## Adjoint Casimir and sandwich identities

### Premises and conventions

The operators $J_x,J_y,J_z$ are Hermitian and dimensionless (angular momentum in units of $\hbar$), with

$$[J_a,J_b]=i\sum_c\epsilon_{abc}J_c ,\qquad J_\pm=J_x\pm iJ_y ,\qquad J^2=\sum_a J_a^2 .$$

They act on one irreducible multiplet of spin $j$. Its dimension is $2j+1$, and $J^2=j(j+1)$ on it. The ladder relations are $[J_z,J_\pm]=\pm J_\pm$ and $[J_+,J_-]=2J_z$.

Operators $X$ on the multiplet form a vector space of dimension $(2j+1)^2$, with inner product $\langle X,Y\rangle=\mathrm{Tr}(X^\dagger Y)$. On this space define the commutator maps and their Casimir map

$$K_a(X)=[J_a,X],\qquad K_\pm=K_x\pm iK_y,\qquad C=\sum_a K_a^2 .$$

Thus $C(X)=\sum_a[J_a,[J_a,X]]$.

### The commutator maps are angular momenta

The Jacobi identity gives

$$K_aK_b(X)-K_bK_a(X)=[[J_a,J_b],X],$$

so $[K_a,K_b]=i\sum_c\epsilon_{abc}K_c$. The Casimir map commutes with every $K_b$:

$$[C,K_b]=\sum_a\left(K_a[K_a,K_b]+[K_a,K_b]K_a\right)=i\sum_{a,c}\epsilon_{abc}(K_aK_c+K_cK_a)=0 ,$$

because $\epsilon_{abc}$ is antisymmetric in $a,c$ and the bracket is symmetric.

Cyclicity of the trace gives

$$\langle K_-X,Y\rangle=\mathrm{Tr}\left([X^\dagger,J_+]Y\right)=\mathrm{Tr}\left(X^\dagger[J_+,Y]\right)=\langle X,K_+Y\rangle .$$

The same calculation with $J_a^\dagger=J_a$ shows that each $K_a$ is Hermitian. Hence $C$ is Hermitian too.

Finally, $K_-K_+=K_x^2+K_y^2+i[K_x,K_y]=K_x^2+K_y^2-K_z$, and $K_+K_-=K_x^2+K_y^2+K_z$. Therefore

$$C=K_-K_++K_z^2+K_z=K_+K_-+K_z^2-K_z .$$

### Eigenvalue on $J_+^k$

Let $k$ be an integer with $0\le k\le 2j$, so that $J_+^k\neq0$ on the multiplet. A commutator obeys the product rule, and $[J_z,J_+]=J_+$, so

$$K_z(J_+^k)=\sum_{r=0}^{k-1}J_+^{\,r}[J_z,J_+]J_+^{\,k-1-r}=kJ_+^k .$$

Also $K_+(J_+^k)=[J_+,J_+^k]=0$. The first form of $C$ now yields

$$\boxed{\sum_a[J_a,[J_a,J_+^k]]=k(k+1)\,J_+^k}$$

### From $J_+^k$ to every operator of rank $k$

Define the string

$$X_{k,q}=K_-^{\,k-q}(J_+^k),\qquad q=k,k-1,\dots,-k .$$

Since $C$ commutes with $K_-$, each member has $C(X_{k,q})=k(k+1)X_{k,q}$. Since $[K_z,K_-]=-K_-$, each member has $K_z(X_{k,q})=qX_{k,q}$. The second form of $C$ gives

$$\|K_-X_{k,q}\|^2=\langle X_{k,q},K_+K_-X_{k,q}\rangle=\left[k(k+1)-q(q-1)\right]\|X_{k,q}\|^2 .$$

The factor equals $(k+q)(k-q+1)$. It is positive for $-k<q\le k$ and zero at $q=-k$. The string therefore has $2k+1$ nonzero members and then ends.

Members with different $(k,q)$ are orthogonal, because they differ in an eigenvalue of the Hermitian map $C$ or $K_z$. Their total number is

$$\sum_{k=0}^{2j}(2k+1)=(2j+1)^2 ,$$

so they form a basis of the operator space. An operator has **rank $k$** when it is a linear combination of the $X_{k,q}$ with that $k$. By linearity, every rank-$k$ operator $T$ satisfies $C(T)=k(k+1)T$.

Rank differs from polynomial degree. With $K_-(J_+)=-2J_z$ and $K_-^2(J_+)=-2J_-$, the product rule gives

$$X_{2,0}=-2J_-J_++8J_z^2-2J_+J_-=12J_z^2-4J^2 .$$

Hence $J_z^2=\tfrac13J^2+\tfrac1{12}X_{2,0}$ has a rank-0 part and a rank-2 part, and it is not an eigenoperator of $C$.

### The sandwich identity

Expanding the double commutator and summing over $a$ gives

$$\sum_a[J_a,[J_a,T]]=J^2T+TJ^2-2\sum_aJ_aTJ_a .$$

On the multiplet $J^2T=TJ^2=j(j+1)T$. For $T$ of rank $k$ the left side is $k(k+1)T$. Solving for the last sum,

$$\boxed{\sum_aJ_aTJ_a=\left[j(j+1)-\frac{k(k+1)}2\right]T}$$

### Decay under isotropic random rotation

Let a spin with gyromagnetic ratio $\gamma$ have the Hamiltonian $H=-\hbar\gamma\,\mathbf B\cdot\mathbf J$ and no other term. The field is constant during each hold of length $\tau$. At the start of each hold its three components are drawn afresh, as independent Gaussian variables of mean zero and standard deviation $B_1$.

One hold applies $U=e^{-i\boldsymbol\theta\cdot\mathbf J}$ with $\boldsymbol\theta=-\gamma\tau\mathbf B$. Each component of $\boldsymbol\theta$ has standard deviation $s=|\gamma|B_1\tau$. The identity $e^{A}Xe^{-A}=e^{[A,\,\cdot\,]}X$ gives

$$U\rho U^\dagger=e^{-i\boldsymbol\theta\cdot\mathbf K}\rho .$$

Each draw is independent of the earlier ones, so the averaged density operator $\bar\rho$ is multiplied in each hold by the map $A=\langle e^{-i\boldsymbol\theta\cdot\mathbf K}\rangle$.

The map $A$ is built from the $K_a$, so it preserves each rank. The distribution of $\boldsymbol\theta$ is isotropic, so $A$ commutes with all rotations $e^{-i\boldsymbol\phi\cdot\mathbf K}$. The rank-$k$ space is a single irreducible string, and Schur's lemma makes $A$ a number $\lambda_k$ on it. For fixed $\boldsymbol\theta$ of length $\theta$, the eigenvalues of $\boldsymbol\theta\cdot\mathbf K$ on this space are $m\theta$ with $m=-k,\dots,k$. Taking the trace,

$$\lambda_k=\frac1{2k+1}\sum_{m=-k}^{k}\langle\cos m\theta\rangle .$$

The length $\theta$ has the density $\sqrt{2/\pi}\;\theta^2e^{-\theta^2/2s^2}/s^3$. Differentiating

$$\int_0^\infty e^{-\theta^2/2s^2}\cos(m\theta)\,d\theta=\sqrt{\frac\pi2}\,s\,e^{-m^2s^2/2}$$

twice with respect to $m$ and changing the sign supplies the factor $\theta^2$. The result is

$$\langle\cos m\theta\rangle=(1-m^2s^2)e^{-m^2s^2/2}=1-\tfrac32m^2s^2+O(s^4).$$

With $\sum_m m^2=k(k+1)(2k+1)/3$,

$$\lambda_k=1-\frac{k(k+1)}2s^2+O(s^4).$$

Define the rotational diffusion rate

$$D=\frac{s^2}{2\tau}=\frac{\gamma^2B_1^2\tau}{2}.$$

Let $\tau=t/n$ and $n\to\infty$ at fixed $D$ and $t$. Then $s^2=2D\tau$, and $n\ln\lambda_k=-k(k+1)Dt+O(1/n)$. The rank-$k$ part of $\bar\rho$ thus obeys

$$\boxed{\bar\rho^{(k)}(t)=e^{-Dk(k+1)t}\,\bar\rho^{(k)}(0)}$$

Differentiating, summing over ranks and using the two operator identities gives the equation of motion

$$\frac{d\bar\rho}{dt}=-D\sum_a[J_a,[J_a,\bar\rho]]=2D\left[\sum_aJ_a\bar\rho J_a-j(j+1)\bar\rho\right].$$

### Numerical illustration: a dopant nucleus in a semiconductor

Consider a model dopant nucleus with assumed spin $j=$ 1.5 and assumed gyromagnetic ratio $\gamma=$ 6 × 10⁷ s$^{-1}$ T$^{-1}$. The fluctuating field has an assumed standard deviation $B_1=$ 0.1 mT per component and an assumed hold time $\tau=$ 0.02 ms. The Hamiltonian is the one above, without static field or quadrupole coupling.

The rotation per hold has $s=$ 0.120, and the diffusion rate is

$$D=\frac{\gamma^2B_1^2\tau}2= 360\ \mathrm{s^{-1}} .$$

After 10 holds the elapsed time is $t=$ 0.200 ms. The table lists the sandwich coefficient $j(j+1)-k(k+1)/2$, the decay rate, and the fraction of each multipole that remains. The last column uses the finite-hold factor $\lambda_k$, with $n$ the number of holds.

| Multipole | Sandwich coefficient | $Dk(k+1)$ (s$^{-1}$) | $e^{-Dk(k+1)t}$ | $\lambda_k^{\,n}$ |
|---|---|---|---|---|
| dipole, $k=1$ | 2.75 | 720 | 0.8659 | 0.8657 |
| quadrupole, $k=2$ | 0.750 | 2160 | 0.6492 | 0.6489 |
| octupole, $k=3$ | −2.25 | 4320 | 0.4215 | 0.4210 |

In this model the rates stand in the ratio $1:3:6$. For the octupole, the diffusion formula exceeds the finite-hold value by 0.10 percent.

How large may the rotation per hold become before the diffusion formula fails? For a single hold, the plot compares $\lambda_k$ with the diffusion factor $e^{-Dk(k+1)\tau}=e^{-k(k+1)s^2/2}$ for the dipole and the octupole, and marks the example's $s=$ 0.120. The two nearly coincide there, but at large $s$ the diffusion factor vanishes while $\lambda_k$ rises again toward $1/(2k+1)$, the contribution of $m=0$.

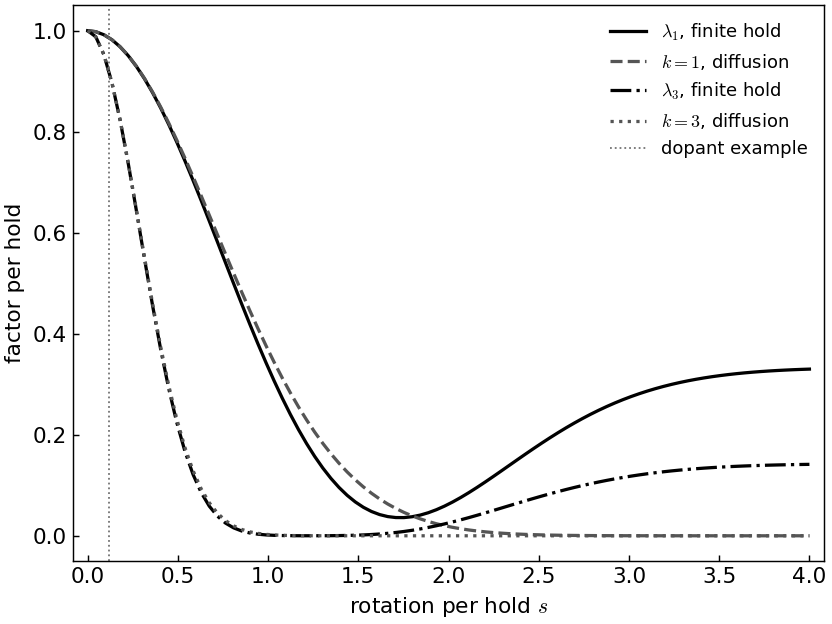

